# High-frequency limit of capture under alternating gate bias

## Statement

An oxide defect captures a charge carrier by the two-step path

$$1 \;\rightleftharpoons\; 2' \;\to\; 2 .$$

State 1 is the initial state, $2'$ a metastable charged state and 2 the stable charged state. The gate bias alternates between a high level, held for a fraction $D$ of each period $T$, and a low level, held for the fraction $1-D$. The rates at the two levels are marked H and L:

| Step | Name | High level | Low level | Duty-weighted average |
|---|---|---|---|---|
| $1\to2'$ | forward | $a_H$ | $a_L$ | $A = D a_H + (1-D)a_L$ |
| $2'\to1$ | return | $b_H$ | $b_L$ | $B = D b_H + (1-D)b_L$ |
| $2'\to2$ | relaxation | $c_H$ | $c_L$ | $C = D c_H + (1-D)c_L$ |

The capture time is the time of first arrival in state 2, counted from a start in state 1. At fixed $D$ and fixed rates, its mean $\tau(T)$ has the limit

$$\boxed{\;\tau_\infty=\lim_{T\to0}\tau(T)=\frac{A+B+C}{A\,C}\;}$$

Under constant high bias the mean capture time is

$$\tau_H=\frac{a_H+b_H+c_H}{a_H c_H}.$$

**Corollary.** If $a_L=0$ and the relaxation rate has the same value $c$ at both levels, then

$$\frac{\tau_\infty}{\tau_H/D}=D+(1-D)\,\frac{b_L+c}{a_H+b_H+c}.$$

For $0<D<1$ this ratio exceeds 1 exactly when $b_L>a_H+b_H$. With the other parameters fixed, it grows linearly and without bound in $b_L$.

## Premises and conventions

1. The defect is a Markov process: at a given bias, each transition has a constant probability per unit time.
2. The bias switches instantaneously, and the rates follow it instantaneously.
3. All rates are non-negative, $a_H>0$, $c_H>0$ and $0<D<1$.
4. The defect is in state 1 at time zero, when a high phase begins.

Transitions out of state 2 do not enter, because the capture time ends at the first arrival there.

Let $p=(p_1,p_{2'})^{\mathsf T}$ hold the probabilities of being in 1 or $2'$ without having reached 2. At either level,

$$\dot p=Qp,\qquad Q=\begin{pmatrix}-a & b\\ a & -(b+c)\end{pmatrix},$$

with the rates of that level. The matrices are called $Q_H$ and $Q_L$. Further, $t_H=DT$, $t_L=(1-D)T$, $e_1=(1,0)^{\mathsf T}$ and $\mathbf 1^{\mathsf T}=(1,1)$.

## Proof of the limit

**Step 1: mean time as an integral.** The probability that capture has not yet occurred at time $t$ is $S(t)=\mathbf 1^{\mathsf T}p(t)$. The mean of a non-negative random time is the integral of its survival probability, so

$$\tau(T)=\int_0^\infty \mathbf 1^{\mathsf T}p(t)\,dt .$$

**Step 2: sum over periods.** One full period multiplies $p$ by

$$M=e^{Q_L t_L}\,e^{Q_H t_H},$$

where the high phase acts first and therefore stands on the right. After $n$ periods $p(nT)=M^n e_1$. The integral of $p$ over the next period is $K M^n e_1$, with

$$K=\int_0^{t_H}e^{Q_H s}\,ds+\left(\int_0^{t_L}e^{Q_L s}\,ds\right)e^{Q_H t_H}.$$

The sum over $n$ converges for the following reason. The entries of both exponentials are transition probabilities, hence non-negative. Each column sum is the probability of not reaching 2 during the phase from the corresponding starting state. In the high phase, state 2 can be reached from both 1 and $2'$ with positive probability, because $a_H$ and $c_H$ are positive. The column sums of $e^{Q_H t_H}$ are therefore below 1. Those of $e^{Q_L t_L}$ do not exceed 1, so the column sums of $M$ are also below 1. The geometric series then gives

$$\tau(T)=\mathbf 1^{\mathsf T}K\,(I-M)^{-1}e_1 .$$

This holds for every period $T>0$.

**Step 3: short periods.** Since $e^{Qs}=I+Qs+O(s^2)$,

$$K=T\,I+O(T^2),\qquad M=I+T\bar Q+O(T^2),$$

where

$$\bar Q=DQ_H+(1-D)Q_L=\begin{pmatrix}-A & B\\ A & -(B+C)\end{pmatrix}.$$

Its determinant is $A(B+C)-AB=AC$. Premise 3 gives $A\ge Da_H>0$ and $C\ge Dc_H>0$, so $\bar Q$ is invertible. Hence

$$I-M=-T\bar Q\,[I+O(T)],\qquad (I-M)^{-1}=-\frac1T\,[I+O(T)]\,\bar Q^{-1}.$$

The factor $T$ in $K$ cancels the factor $1/T$, and

$$\tau_\infty=-\mathbf 1^{\mathsf T}\bar Q^{-1}e_1 .$$

**Step 4: inversion.** The inverse is

$$\bar Q^{-1}=\frac{1}{AC}\begin{pmatrix}-(B+C) & -B\\ -A & -A\end{pmatrix}.$$

The negative sum of its first column is $(A+B+C)/(AC)$, which is the stated limit. $\blacksquare$

**Constant high bias.** Here $p(t)=e^{Q_H t}e_1$. The column-sum argument of Step 2 shows that $e^{Q_H t}\to0$ as $t\to\infty$, so $\int_0^\infty e^{Q_H t}dt=-Q_H^{-1}$. The inversion of Step 4, with $a_H,b_H,c_H$ in place of $A,B,C$, gives $\tau_H$.

## Reading the result as repeated attempts

The limit can be written as

$$\tau_\infty=\frac{B+C}{C}\left(\frac1A+\frac1{B+C}\right).$$

In the process with averaged rates, an attempt consists of one stay in 1, of mean length $1/A$, and one stay in $2'$, of mean length $1/(B+C)$. It ends in 2 with probability $C/(B+C)$ and otherwise returns to 1. For constant rates, the length of the stay in $2'$ is independent of the exit taken. With $q=B/(B+C)$, the mean time is therefore

$$\sum_{n=0}^{\infty}q^n(1-q)(n+1)\left(\frac1A+\frac1{B+C}\right)=\frac{1}{1-q}\left(\frac1A+\frac1{B+C}\right),$$

and $1/(1-q)=(B+C)/C$ is the mean number of attempts. A large return rate at low bias raises $B$ and with it this number.

## Proof of the corollary

The estimate $\tau_H/D$ corresponds to a defect that is frozen during the low phases. Setting $a_L=b_L=c_L=0$ gives $A=Da_H$, $B=Db_H$ and $C=Dc_H$, and the limit becomes

$$\frac{D(a_H+b_H+c_H)}{D^2a_Hc_H}=\frac{\tau_H}{D}.$$

Now let $a_L=0$ and $c_H=c_L=c$, while $b_L$ remains free. Then $A=Da_H$, $C=c$ and

$$D\,\tau_\infty=\frac{Da_H+Db_H+(1-D)b_L+c}{a_H c}.$$

Division by $\tau_H=(a_H+b_H+c)/(a_Hc)$ gives

$$\frac{D\,\tau_\infty}{\tau_H}=\frac{D(a_H+b_H+c)+(1-D)(b_L+c)}{a_H+b_H+c},$$

where $c=Dc+(1-D)c$ was used in the numerator. This is the stated ratio. Subtracting 1 leaves

$$\frac{D\,\tau_\infty}{\tau_H}-1=(1-D)\,\frac{b_L-a_H-b_H}{a_H+b_H+c},$$

which is positive exactly when $b_L>a_H+b_H$. $\blacksquare$

## Numerical illustration: memory cell transistor

Consider a model memory cell transistor whose gate is high for 10 percent of each period of 10 ns. One defect in its gate oxide has these assumed rates:

- forward: $a_H=$ 10⁴ s⁻¹ and $a_L=0$;
- return: $b_H=$ 100 s⁻¹ and $b_L=$ 10⁶ s⁻¹;
- relaxation: $c=$ 1000 s⁻¹ at both levels.

The largest total exit rate is $b_L+c$, and its product with the period is 0.0100.

The averages are $A=$ 1000 s⁻¹, $B=$ 9.00 × 10⁵ s⁻¹ and $C=$ 1000 s⁻¹. The results for the model are:

| Quantity | Value |
|---|---|
| Constant high bias, $\tau_H$ | 1.11 ms |
| Constant-bias time divided by duty cycle, $\tau_H/D$ | 11.1 ms |
| High-frequency limit, $\tau_\infty$ | 902 ms |
| Ratio $\tau_\infty/(\tau_H/D)$ | 81.3 |
| Mean number of attempts, $(B+C)/C$ | 901 |

The finite-period formula of Step 2 checks the limit at the stated period. Its integrals follow together with the exponentials when a third variable $s$, with $\dot s=p_1+p_{2'}$ and $s=0$ at the start of each period, is appended to $p$. The resulting $\tau(T)$ is 902 ms and differs from $\tau_\infty$ by less than 0.1 percent.

The finite-period mean $\tau(T)$ is compared with the high-frequency limit $\tau_\infty$ and the estimate $\tau_H/D$ in the figure, where the period varies while the duty cycle stays at 10 percent and the rates keep their values listed above. At short periods $\tau(T)$ lies on the limit. At longer periods it falls well below the limit and approaches $\tau_H/D$, but remains above that estimate throughout the plotted range.

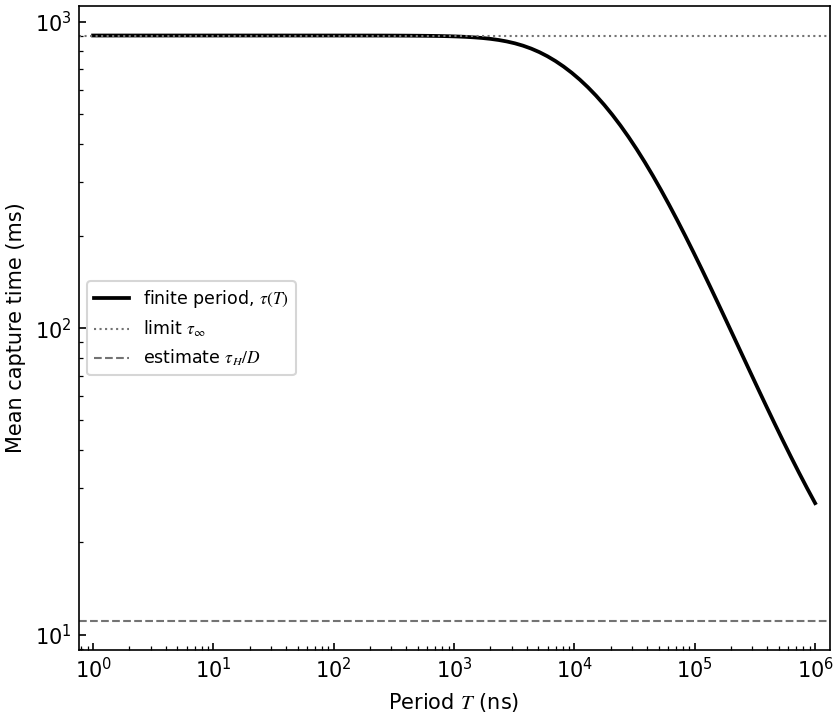

For this model defect, dividing the constant-bias time by the duty cycle thus underestimates the mean capture time by a factor of 81.3.